# What is the smallest pitch of a square or hexagonal hole array in one exposure?

I want to print a photonic crystal, a periodic array of holes to be etched into silicon, with a KrF scanner ($\lambda$ = 248 nm, NA = 0.80). For lines and spaces, two beams at opposite edges of the pupil give a minimum pitch of $\lambda/(2\,\mathrm{NA})$. What is the corresponding limit for a square array of holes formed by four beams, and for a hexagonal array formed by three? Which lattice gives more holes per unit area, and can I have either of them with a nearest-neighbour spacing of 215 nm?

---

## Answer

When the array is formed by beams that interfere with one another, the pitch $p$ of the square array and the nearest-neighbour pitch $a$ of the hexagonal array obey

$$p\ge\frac{\lambda}{\sqrt2\,\mathrm{NA}},\qquad a\ge\frac{2\lambda}{3\,\mathrm{NA}},$$

and at these limits the hexagonal array has $3\sqrt3/4$ times the hole density of the square one. Both limits come from fitting points of the reciprocal lattice into a disc.

### 1. Premises and conventions

All lengths are referred to the wafer. Spatial frequencies are in cycles per unit length, so a plane wave crossing the image plane at an angle $\theta$ to the axis is $e^{2\pi i\,\mathbf f\cdot\mathbf r}$ with $|\mathbf f|=\sin\theta/\lambda$. The results hold under six premises.

1. **Light.** The field is a scalar of one wavelength $\lambda$, and the image is formed in air.
2. **Mask.** The mask is thin and unbounded, and its transmission $t(\mathbf r)$ multiplies the incident wave. It is periodic on the same Bravais lattice as the holes, with one hole per primitive cell.
3. **Lens.** The lens is free of aberrations. It passes a plane wave unchanged if $|\mathbf f|\le R$, where $R=\mathrm{NA}/\lambda$, and blocks it otherwise. This disc is the pupil, and its rim counts as inside.
4. **Source.** The source consists of mutually incoherent points, whose image intensities add. Each point sends a plane wave of transverse frequency $\mathbf s$ onto the mask. We may choose $\mathbf s$ freely within the pupil, and we write $\sigma=|\mathbf s|/R$.
5. **Resist.** There is one exposure, and a hole opens where the intensity exceeds a threshold.
6. **Coherent formation.** At least one source point must produce the array of isolated bright spots by itself. Section 7 shows what changes without this premise.

Let $\mathbf a_1,\mathbf a_2$ be primitive vectors of the hole lattice, and define the reciprocal vectors by $\mathbf a_i\cdot\mathbf b_j=\delta_{ij}$. If $A$ and $B$ are the matrices with these vectors as rows, then $AB^{\mathsf T}$ is the unit matrix and $|\det B|=1/|\det A|$. Since $|\det A|$ is the area per hole, the area of a reciprocal cell equals the number of holes per unit area:

$$N=|\mathbf b_1\times\mathbf b_2|.\tag{1}$$

### 2. Three orders that are not on a line must pass

The periodic transmission has the Fourier series

$$t(\mathbf r)=\sum_{\mathbf G}t_{\mathbf G}\,e^{2\pi i\,\mathbf G\cdot\mathbf r},\qquad \mathbf G=m\mathbf b_1+n\mathbf b_2,$$

with integers $m,n$. Multiplying by the incident wave $e^{2\pi i\,\mathbf s\cdot\mathbf r}$ puts the diffraction order $(m,n)$ at the frequency $\mathbf f=\mathbf s+\mathbf G$. Tilting the illumination therefore slides the reciprocal lattice across the pupil without changing its shape or size. The field at the wafer is the sum over the orders that pass,

$$E(\mathbf r)=\sum_{|\mathbf s+\mathbf G|\le R}t_{\mathbf G}\,e^{2\pi i(\mathbf s+\mathbf G)\cdot\mathbf r},\tag{2}$$

and the intensity is a double sum over those same orders:

$$I(\mathbf r)=|E|^2=\sum_{\mathbf G,\mathbf G'}t_{\mathbf G}\,t_{\mathbf G'}^*\,e^{2\pi i(\mathbf G-\mathbf G')\cdot\mathbf r}.\tag{3}$$

If a single order passes, (3) is constant. If all the passing orders lie on one straight line, every difference $\mathbf G-\mathbf G'$ is parallel to that line. The intensity is then constant in the perpendicular direction, and the image consists of stripes. Premise 6 thus requires that **the pupil contain three orders that are not collinear.**

Sections 3 and 4 find the smallest pitch at which this is possible for each lattice. Section 5 shows that the orders then do form holes.

### 3. The square array

For $\mathbf a_1=p(1,0)$ and $\mathbf a_2=p(0,1)$, the reciprocal lattice is square with spacing $1/p$. The distances between its points are $1/p$, $\sqrt2/p$, $2/p$ and larger.

**Lower bound.** Take any three non-collinear orders and pick one of them. If either of the other two is not its nearest neighbour, that pair is at least $\sqrt2/p$ apart. If both are its nearest neighbours, they lie in perpendicular directions, because opposite directions would make the three collinear. They are then $\sqrt2/p$ from each other. In either case the pupil holds two points at least $\sqrt2/p$ apart. This distance cannot exceed the diameter $2R$, so

$$p\ge p_{\min}=\frac{1}{\sqrt2\,R}=\frac{\lambda}{\sqrt2\,\mathrm{NA}}.\tag{4}$$

**The bound is reached.** Choose $\mathbf s=-(\mathbf b_1+\mathbf b_2)/2$, which puts the centre of one reciprocal cell on the axis. Then

$$|\mathbf f|^2=\frac{(m-\tfrac12)^2+(n-\tfrac12)^2}{p^2}.$$

The four corners $(0,0)$, $(1,0)$, $(0,1)$ and $(1,1)$ all lie at the radius

$$\rho_{\rm sq}=\frac{1}{\sqrt2\,p},$$

and they pass when $\rho_{\rm sq}\le R$, which is (4). For every other order the numerator is at least $5/2$, so its radius is at least $\sqrt5\,\rho_{\rm sq}$. These four beams and no others therefore pass for $p_{\min}\le p<\sqrt5\,p_{\min}$. The zero order is one of the four, so the source point lies at $\sigma=\rho_{\rm sq}/R=p_{\min}/p$.

The lower bound was derived for three orders and is reached with four. Giving up the fourth beam therefore gains no resolution on a square lattice.

### 4. The hexagonal array

Take $\mathbf a_1=a(\sqrt3/2,-1/2)$ and $\mathbf a_2=a(0,1)$. Solving $\mathbf a_i\cdot\mathbf b_j=\delta_{ij}$ gives

$$\mathbf b_1=g\,(1,0),\qquad \mathbf b_2=g\left(\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad g=\frac{2}{\sqrt3\,a}.$$

Because $|\mathbf G|^2=g^2(m^2+mn+n^2)$, and the bracket is a positive integer for $\mathbf G\ne0$, any two orders are at least $g$ apart.

**Lower bound.** For three points $\mathbf f_1,\mathbf f_2,\mathbf f_3$, let $Q$ be the sum of the squared sides of their triangle:

$$Q=|\mathbf f_1-\mathbf f_2|^2+|\mathbf f_2-\mathbf f_3|^2+|\mathbf f_3-\mathbf f_1|^2.$$

Expanding the squares gives $Q=2\sum_i|\mathbf f_i|^2-2\sum_{i<j}\mathbf f_i\cdot\mathbf f_j$. The cross terms can be eliminated with the square of $\mathbf f_1+\mathbf f_2+\mathbf f_3$, and for three points inside the pupil this yields

$$Q=3\sum_i|\mathbf f_i|^2-\Big|\sum_i\mathbf f_i\Big|^2\le 9R^2.\tag{5}$$

Each side is at least $g$, so $3g^2\le9R^2$, or $g\le\sqrt3\,R$. Inserting $g=2/(\sqrt3\,a)$,

$$a\ge a_{\min}=\frac{2}{3R}=\frac{2\lambda}{3\,\mathrm{NA}}.\tag{6}$$

**The bound is reached.** The orders $(0,0)$, $(1,0)$ and $(0,1)$ form an equilateral triangle of side $g$. Put its centroid on the axis by choosing $\mathbf s=-(\mathbf b_1+\mathbf b_2)/3$. Replacing $m,n$ by $m-\tfrac13,\,n-\tfrac13$ in the expression for $|\mathbf G|^2$ and regrouping gives

$$|\mathbf f|^2=g^2\left[\frac13+\frac{m(m-1)+n(n-1)+(m+n)(m+n-1)}{2}\right].$$

Each product of consecutive integers is even and non-negative. All three products vanish when $m$, $n$ and $m+n$ are each 0 or 1, which selects the three chosen orders. They lie at the radius

$$\rho_{\rm hex}=\frac{g}{\sqrt3}=\frac{2}{3a},$$

and they pass when $\rho_{\rm hex}\le R$, which is (6). For every other order the square bracket is at least $4/3$, so its radius is at least $2\rho_{\rm hex}$. These three beams and no others therefore pass for $a_{\min}\le a<2a_{\min}$, with the source point at $\sigma=a_{\min}/a$.

The three orders are the corners of half a reciprocal cell. To pass the whole rhombus, including $(1,1)$, the pupil would have to hold its long diagonal $\sqrt3\,g=2/a$, and this would require $a\ge\lambda/\mathrm{NA}$.

### 5. These beams do form holes

Let the mask be opaque with one clear circular aperture of diameter $d$ centred on each lattice point. The aperture is symmetric under $\mathbf r\to-\mathbf r$, so

$$t_{\mathbf G}=N\int_{|\mathbf r|\le d/2}\cos(2\pi\,\mathbf G\cdot\mathbf r)\,d^2r.$$

Choose $d$ so that $|\mathbf G|d\le1/2$ for every passing order. The cosine is then positive inside the aperture, and all the passing amplitudes are positive.

Write a position as $\mathbf r=u\mathbf a_1+v\mathbf a_2$, so that $\mathbf G\cdot\mathbf r=mu+nv$. The factor $e^{2\pi i\,\mathbf s\cdot\mathbf r}$ in (2) has unit modulus, and the triangle inequality gives

$$|E|=\Big|\sum t_{\mathbf G}\,e^{2\pi i(mu+nv)}\Big|\le\sum t_{\mathbf G},$$

with equality if and only if all the phases agree. Both sets of beams contain $(0,0)$, $(1,0)$ and $(0,1)$, so the phases agree if and only if $u$ and $v$ are integers. The intensity thus takes its greatest value at the lattice points and nowhere else. It is continuous and periodic, so a threshold close enough below that value opens one isolated hole per cell. The bounds (4) and (6) are therefore sufficient as well as necessary.

For explicit images, take the limit of small apertures, $d\to0$, in which $t_{\mathbf G}/t_0\to1$. In units of $t_0^2$ the four beams give

$$I_{\rm sq}=\left|(1+e^{2\pi iu})(1+e^{2\pi iv})\right|^2=16\cos^2\pi u\,\cos^2\pi v,$$

and the three beams give

$$\begin{aligned}I_{\rm hex}&=\left|1+e^{2\pi iu}+e^{2\pi iv}\right|^2\\&=3+2\cos2\pi u+2\cos2\pi v+2\cos2\pi(u-v).\end{aligned}$$

Define the contrast between neighbouring holes as $C=(I_0-I_{1/2})/(I_0+I_{1/2})$, where $I_0$ is the intensity at a hole centre and $I_{1/2}$ that at the midpoint $u=\tfrac12$, $v=0$. The square image falls from 16 to 0, so $C=1$. The hexagonal image falls from 9 to 1, so $C=4/5$.

At a distance $z$ from the focal plane, each plane wave in (2) acquires the factor $\exp\big(2\pi iz\sqrt{\lambda^{-2}-|\mathbf f|^2}\big)$. For the two centred source points chosen above, all the passing orders have the same $|\mathbf f|$. The factor is then common to them and drops out of the intensity, so these two images do not change with focus.

### 6. Hole density

By (1), $N_{\rm sq}=1/p^2$ and $N_{\rm hex}=g^2\sqrt3/2=2/(\sqrt3\,a^2)$. At the limits (4) and (6),

$$N_{\rm sq}=2\left(\frac{\mathrm{NA}}{\lambda}\right)^2,\qquad N_{\rm hex}=\frac{3\sqrt3}{2}\left(\frac{\mathrm{NA}}{\lambda}\right)^2,\qquad \frac{N_{\rm hex}}{N_{\rm sq}}=\frac{3\sqrt3}{4}.\tag{7}$$

The ratio is the product of $2/\sqrt3$, from closer packing at equal pitch, and $(p_{\min}/a_{\min})^2=9/8$, from the smaller pitch.

No other Bravais lattice exceeds the hexagonal density. Take any lattice and three non-collinear orders in the pupil. Two sides of their triangle are reciprocal-lattice vectors, with indices $(m_1,n_1)$ and $(m_2,n_2)$. By (1) its area is

$$S=\tfrac12\,|m_1n_2-m_2n_1|\,N\ge\tfrac12N,$$

because the determinant is a non-zero integer. Let these two sides have lengths $\ell_1,\ell_2$ and enclose the angle $\gamma$. Then $S=\tfrac12\ell_1\ell_2\sin\gamma$, and the law of cosines gives $Q=2\ell_1^2+2\ell_2^2-2\ell_1\ell_2\cos\gamma$. Hence

$$Q-4\sqrt3\,S=2(\ell_1-\ell_2)^2+4\ell_1\ell_2\left[1-\cos\left(\gamma-\tfrac{\pi}{3}\right)\right]\ge0.$$

Combining these two inequalities with (5),

$$N\le2S\le\frac{Q}{2\sqrt3}\le\frac{3\sqrt3}{2}R^2.$$

Equality requires an equilateral triangle whose sides are primitive vectors, which is the hexagonal lattice.

### 7. What premise 6 excludes

Without premise 6, separate source points may each supply one set of stripes. Take a square mask with $\lambda/(2\,\mathrm{NA})\le p<p_{\min}$. The source point $\mathbf s=-\mathbf b_1/2$ passes the orders $(0,0)$ and $(1,0)$ at the radius $1/(2p)$. The next orders lie at $\sqrt5/(2p)>R$ and are blocked. Likewise, $\mathbf s=-\mathbf b_2/2$ passes $(0,0)$ and $(0,1)$. For two equally bright points and small apertures, the intensities add to

$$I=4\cos^2\pi u+4\cos^2\pi v.$$

This is a square array of maxima at a pitch below (4). Its intensity falls from 8 at a hole to 4 at the midpoint, so $C=1/3$, compared with $C=1$ for four interfering beams. Equations (4) and (6) are therefore limits on coherently formed arrays.

### 8. Numbers for KrF at NA = 0.80

With $\lambda$ = 248 nm, the length $\lambda/\mathrm{NA}$ is 310 nm. No property of the silicon enters, because the limits concern the image in air. Equations (4), (6) and (7) give:

| Quantity | Square, four beams | Hexagonal, three beams |
|---|---|---|
| Minimum nearest-neighbour pitch | 219 nm | 207 nm |
| Greatest hole density | 2.08 × 10⁹ cm⁻² | 2.70 × 10⁹ cm⁻² |
| $\sigma$ needed at a pitch of 215 nm | 1.02 | 0.961 |
| Least NA for a pitch of 215 nm | 0.816 | 0.769 |

The ratio of the greatest densities is 1.30.

Your spacing of 215 nm lies between the two minimum pitches. For the square array, the four centred orders fall outside the pupil, and by section 3 no other tilt admits three non-collinear orders. A square array at this pitch is left with the incoherent addition of stripes described in section 7.

The nearest-neighbour pitch is varied in the plot, at fixed $\lambda$ = 248 nm and NA = 0.80, and the curves give the radius of the centred orders in units of the pupil radius, $\sigma=p_{\min}/p$ for the square array and $\sigma=a_{\min}/a$ for the hexagonal one. The orders pass where $\sigma\le1$, which holds from 207 nm upward for the three hexagonal beams and from 219 nm upward for the four square ones. At 215 nm only the hexagonal curve lies below the line that marks the rim of the pupil.

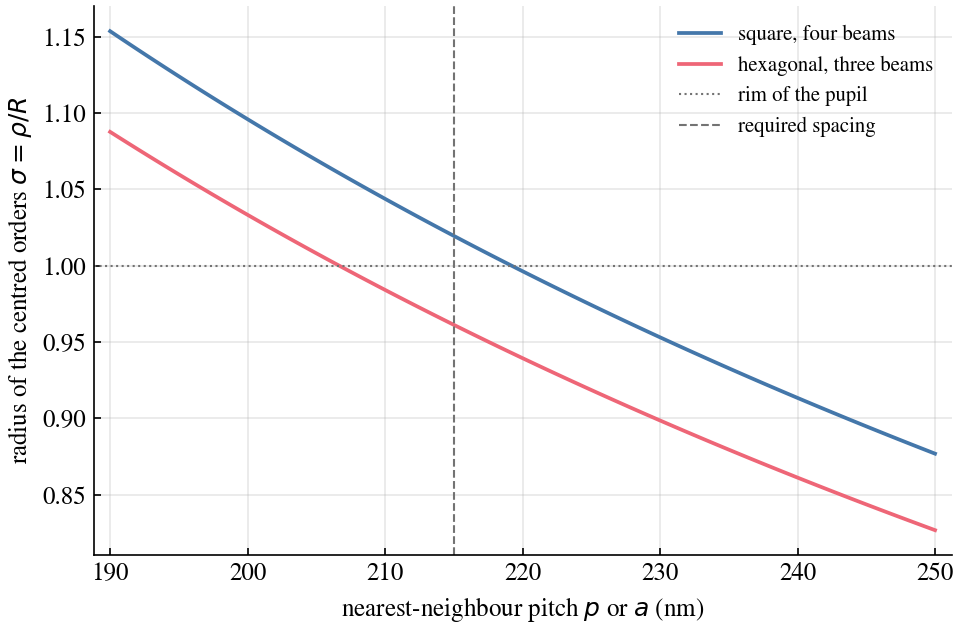

For the hexagonal array, a source point at $\sigma$ = 0.961, in the direction of $-(\mathbf b_1+\mathbf b_2)$, sends three beams through the pupil. They reach the wafer at $\theta=\arcsin(\lambda\rho_{\rm hex})$ = 50.3° from the axis, equally spaced in azimuth. Moving the source point shifts every order by the same vector, so all three stay in the pupil for any displacement up to $1-\sigma$ = 0.039 of the pupil radius. Under premises 1 to 6, the hexagonal crystal can therefore be imaged with three beams at 215 nm, with a density of 2.50 × 10⁹ holes per cm².